# The isotropic plate that stands in for a layered board

Dear colleague,

A plate with in-plane conductivity $k_r$, normal conductivity $k_z$ and thickness $t$ has the same temperature at its heated face as an isotropic plate with

$$k=\sqrt{k_r k_z},\qquad \tau=t\sqrt{k_r/k_z},$$

provided that the source, the outline and the back coefficient $h$ are unchanged and the edges are adiabatic. I derive this below, after a wrong attempt that uses $k_z$ alone for the spreading term.

## The board and the conventions

Take a printed circuit board with copper planes, modelled as a homogeneous plate with assumed conductivities $k_r=$ 20 W/(m K) and $k_z=$ 0.4 W/(m K). The temperatures below are therefore those of the model. The board has thickness $t=$ 1.6 mm, width $2b$ with $b=$ 50 mm, and length $L=$ 100 mm.

A heater strip of width $2a$, with $a=$ 5 mm, runs along the centre line over the full length and delivers $P=$ 5 W at uniform flux. The rest of the heated face is adiabatic, and so are the edges. The back face loses heat with $h=$ 50 W/(m² K).

$T$ is the steady temperature rise above the coolant, $x$ is measured across the board from the centre line, and $z$ runs from the heated face ($z=0$) to the back ($z=t$). The resistance $R$ is the mean rise over the strip divided by $P$.

The flux entering the heated face has the cosine series

$$q(x)=\frac{P}{2bL}\Big[1+2\sum_{n\ge1}S_n\cos\lambda_n x\Big],\qquad \lambda_n=\frac{n\pi}{b},\qquad S_n=\frac{\sin\lambda_n a}{\lambda_n a}.$$

The mean of $\cos\lambda_n x$ over the strip is again $S_n$. If $Z_n$ denotes the ratio of temperature to flux at the heated face for the $n$-th cosine, then

$$R=\frac{1}{2bL}\Big[\frac{t}{k_z}+\frac1h+2\sum_{n\ge1}S_n^2Z_n\Big].$$

The first two terms belong to the uniform part of the flux. The sum is the spreading term.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

"The heat enters along $z$, so the conductivity that counts is $k_z$. Write the $n$-th part of the temperature as $\varphi_n(z)\cos\lambda_n x$. Laplace's equation gives

$$\varphi_n''=\lambda_n^2\varphi_n .$$

With $-k_z\varphi_n'=h\varphi_n$ at the back, the ratio at the heated face is

$$Z_n^{\text{wrong}}=\frac{1}{k_z\lambda_n}\,\frac{k_z\lambda_n+h\tanh\lambda_n t}{k_z\lambda_n\tanh\lambda_n t+h}.$$

Summing to $n=$ 200 gives $R=$ 16.1 K/W, hence a mean strip temperature 80.6 K above the coolant."

## The symptom

The answer does not contain $k_r$. It must then also hold for $k_r=0$, where it can be checked without a series.

At $k_r=0$ no heat moves sideways. The board is a bundle of independent columns, and all the power leaves through the area $2aL$ below the strip:

$$R_{\text{column}}=\frac{1}{2aL}\Big(\frac{t}{k_z}+\frac1h\Big).$$

This is 24 K/W. The attempt gives the lower value 16.1 K/W, so it has let heat spread in a board that cannot spread it.

## The faulty line

The faulty line is $\varphi_n''=\lambda_n^2\varphi_n$. The heat equation of this plate is

$$k_r\left(\frac{\partial^2T}{\partial x^2}+\frac{\partial^2T}{\partial y^2}\right)+k_z\frac{\partial^2T}{\partial z^2}=0 ,$$

where $y$ runs along the board. Inserting the faulty profile leaves the remainder $(k_z-k_r)\lambda_n^2\varphi_n\cos\lambda_n x$, which vanishes for all $x$ and $z$ only if $k_r=k_z$. The correct line is

$$k_z\varphi_n''=k_r\lambda_n^2\varphi_n .$$

## The mended derivation

The repair needs neither the strip nor the cosine series. Let the source $q(x,y)$ and the outline be arbitrary, with adiabatic edges and constant $k_r,k_z,h>0$. Stretch the normal coordinate:

$$\zeta=z\sqrt{k_r/k_z},\qquad \Theta(x,y,\zeta)=T(x,y,z).$$

**Interior.** Since $\partial^2T/\partial z^2=(k_r/k_z)\,\partial^2\Theta/\partial\zeta^2$, the heat equation becomes

$$k_r\left(\frac{\partial^2\Theta}{\partial x^2}+\frac{\partial^2\Theta}{\partial y^2}+\frac{\partial^2\Theta}{\partial\zeta^2}\right)=0,$$

which is Laplace's equation.

**Normal flux.** The chain rule gives

$$-k_z\frac{\partial T}{\partial z}=-k_z\sqrt{\frac{k_r}{k_z}}\,\frac{\partial\Theta}{\partial\zeta}=-\sqrt{k_rk_z}\,\frac{\partial\Theta}{\partial\zeta}.$$

With $k=\sqrt{k_rk_z}$, the flux through any plane of constant $z$ equals the flux through its image.

**Faces and edges.** At $\zeta=0$ the source is still $q(x,y)$. The back lies at $\zeta=\tau=t\sqrt{k_r/k_z}$, where flux and temperature are both unchanged, so $h$ is unchanged. The edges keep their outline, and a zero in-plane gradient stays zero.

Thus $\Theta$ solves the problem of the isotropic plate. That solution is unique: the difference $D$ of two solutions obeys

$$k\int|\nabla D|^2\,dV+h\int_{\text{back}}D^2\,dA=0,$$

which forces $D=0$. At $z=\zeta=0$ the two plates therefore have the same temperature point by point.

For the strip, the ratio for each cosine follows by putting $k$ and $\tau$ into the isotropic formula:

$$Z_n=\frac{1}{k\lambda_n}\,\frac{k\lambda_n+h\tanh\lambda_n\tau}{k\lambda_n\tanh\lambda_n\tau+h}.$$

The uniform term needs no repair, because $\tau/k=t/k_z$. This is why a test with uniform heating cannot reveal the slip.

The new formula also passes the test that the old one failed. As $k_r\to0$, each $Z_n$ tends to $t/k_z+1/h$. Averaging the series for $q$ over the strip, where $q=P/(2aL)$, gives

$$1+2\sum_{n\ge1}S_n^2=\frac ba .$$

Together these turn $R$ into $R_{\text{column}}$.

At which in-plane conductivity does the attempt with $k_z$ alone give the right resistance? The plot shows $R$ against $k_r$ for the strip on the model board, with $k_z=$ 0.4 W/(m K), $t=$ 1.6 mm, $h=$ 50 W/(m² K) and all lateral dimensions held fixed. The correct curve starts close to $R_{\text{column}}$, falls as $k_r$ grows, and meets the constant wrong value only at $k_r=k_z$; the attempt gives too low a resistance to the left of this point and too high a one to the right.

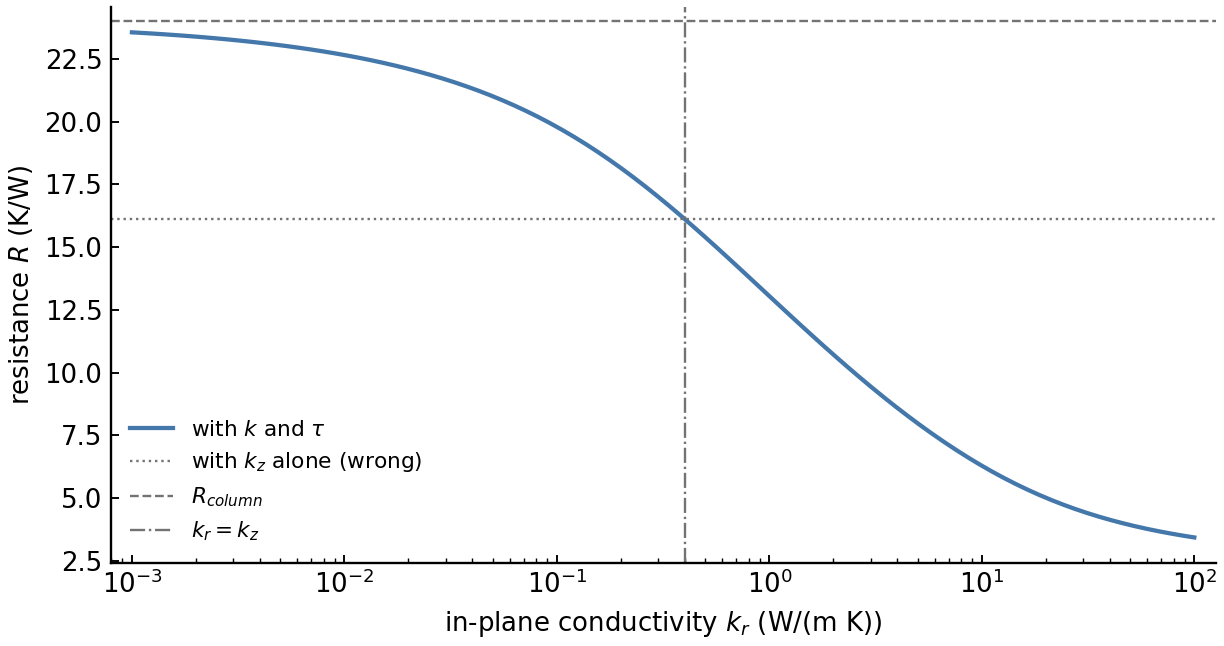

## The size of the error

The equivalent plate of the model board has $k=$ 2.83 W/(m K) and $\tau=$ 11.3 mm. With both sums taken to $n=$ 200, the results are:

| Quantity | With $k_z$ alone (wrong) | With $k$ and $\tau$ |
|---|---:|---:|
| Uniform term, K/W | 2.40 | 2.40 |
| Spreading term, K/W | 13.7 | 2.61 |
| Total $R$, K/W | 16.1 | 5.01 |
| Mean strip rise, K | 80.6 | 25.0 |

The slip multiplies the spreading term by 5.26 and the total resistance by 3.22. At 5 W it overstates the mean strip temperature by 55.5 K. The whole error sits in the spreading term, and replacing the pair $(k_z,t)$ there by $(k,\tau)$ removes it.

Yours sincerely